Surface heating of GaAs during diffusion-limited etching in bromine-methanol

Problem

A GaAs wafer lies flush in an inert, insulating wall at y = 0 and begins at x = 0. Its back and edges are insulated. Bromine-methanol with Br₂ concentration c_b = 200 mol/m³ and temperature T_b arrives in steady laminar flow along x, with velocity u = sy and shear rate s = 500 s⁻¹. The etch is diffusion-limited: the Br₂ concentration vanishes at the surface.

Model the reaction as GaAs + 3 Br₂ → GaBr₃ + AsBr₃, with all its heat released at the surface. The following parameters are assumed, so the results are the model's:

Heat released per mole of Br₂: −ΔH = 170 kJ/mol
Diffusivity of Br₂: D = 2.0 × 10⁻⁹ m²/s
Thermal conductivity of the liquid: λ = 0.2 W/(m K)
Density of the liquid: ρ = 800 kg/m³
Specific heat of the liquid: c_p = 2500 J/(kg K)
Molar volume of the solid: V_m = 27 cm³/mol

Take the properties as constant and u = sy throughout the concentration and thermal layers. Omit diffusion and conduction along x in the liquid, viscous heating, motion of the surface, and flow caused by etching or heating.

(a) Derive the steady rise ΔT of the surface temperature.
(b) Evaluate ΔT.
(c) Find both layer thicknesses, the etch rate and the heat flux at x = 10 mm.
(d) What changes if s is raised eightfold?

Solution

(a) Try a uniform surface temperature T_s = T_b + ΔT. The scaled concentration θ = c/c_b and the scaled temperature θ = (T_s − T)/ΔT both obey

sy ∂θ/∂x = K ∂²θ/∂y²,

with K = D for bromine and K = α = λ/(ρc_p) for heat. In both cases θ = 0 at the surface and θ = 1 in the arriving and distant liquid.

Put η = y/ℓ with ℓ = (9Kx/s)^(1/3). Since ∂η/∂x = −η/(3x), the equation becomes

θ″ + 3η²θ′ = 0,

where primes denote d/dη. Hence θ′ is proportional to exp(−η³). The integral of exp(−η³) from 0 to ∞ is Γ(4/3), so the boundary conditions give θ′ = exp(−η³)/Γ(4/3). The gradient ∂θ/∂y at the surface is therefore 1/δ, with the layer thickness

δ = Γ(4/3)(9Kx/s)^(1/3).

Write δ_c for K = D and δ_T for K = α. The bromine flux to the surface and the heat flux into the liquid are

J = Dc_b/δ_c,  q = ρc_p α ΔT/δ_T.

An isothermal, insulated wafer conducts no heat, so q = (−ΔH)J. With δ_T/δ_c = (α/D)^(1/3),

ΔT = [(−ΔH)c_b/(ρc_p)] (D/α)(δ_T/δ_c) = [(−ΔH)c_b/(ρc_p)] (D/α)^(2/3).

Both x and s cancel. The uniform T_s thus satisfies the heat balance at every point, which confirms the trial.

(b) Here ρc_p = 2.00 × 10⁶ J/(m³ K), so α = 1.00 × 10⁻⁷ m²/s and D/α = 0.0200. With (−ΔH)c_b = 3.40 × 10⁷ J/m³,

ΔT = [3.40 × 10⁷ J/m³ ÷ 2.00 × 10⁶ J/(m³ K)] × 0.0737 = 1.25 K.

(c) At x = 10 mm,

δ_c = 63.5 μm,  δ_T = 234 μm,
J = Dc_b/δ_c = 0.00630 mol/(m² s).

Three moles of Br₂ remove one mole of GaAs, so the etch rate is

v = V_m J/3 = 56.7 nm/s.

The heat flux is q = (−ΔH)J = 1.07 kW/m².

The temperature rise reaches 3.68 times as far into the liquid as the bromine depletion, as the profiles of (T − T_b)/ΔT and c/c_b at x = 10 mm and s = 500 s⁻¹ show. Both follow from the same function θ(η), with lengths in the ratio (α/D)^(1/3). The marked thicknesses δ_c and δ_T are the distances at which the tangents at the surface would reach the bulk values.

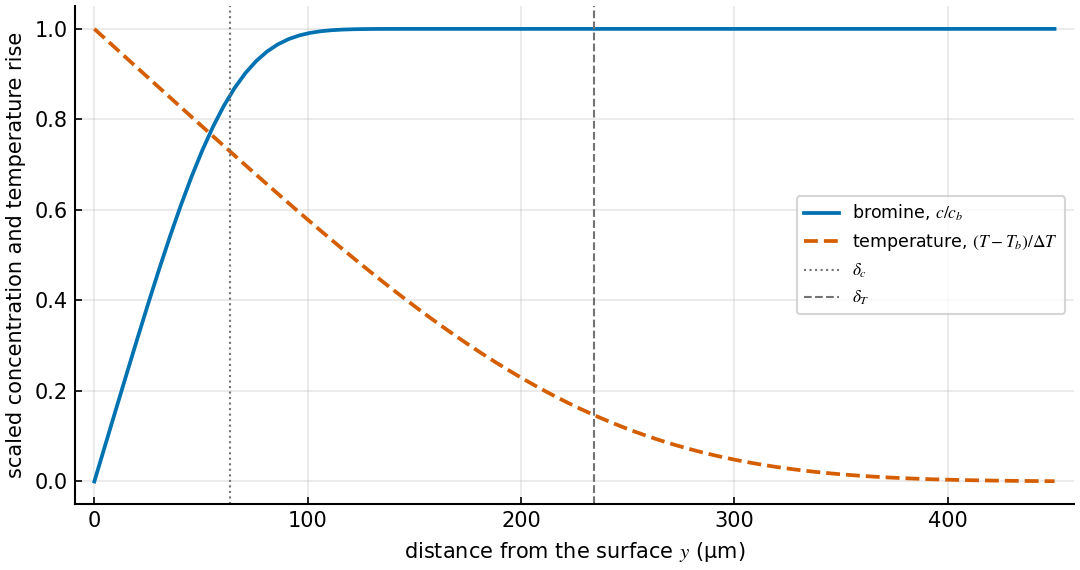

(d) Both thicknesses scale as s^(−1/3) and are halved. The etch rate doubles to 113 nm/s and the heat flux to 2.14 kW/m². The heat transfer coefficient λ/δ_T doubles too, so ΔT remains 1.25 K.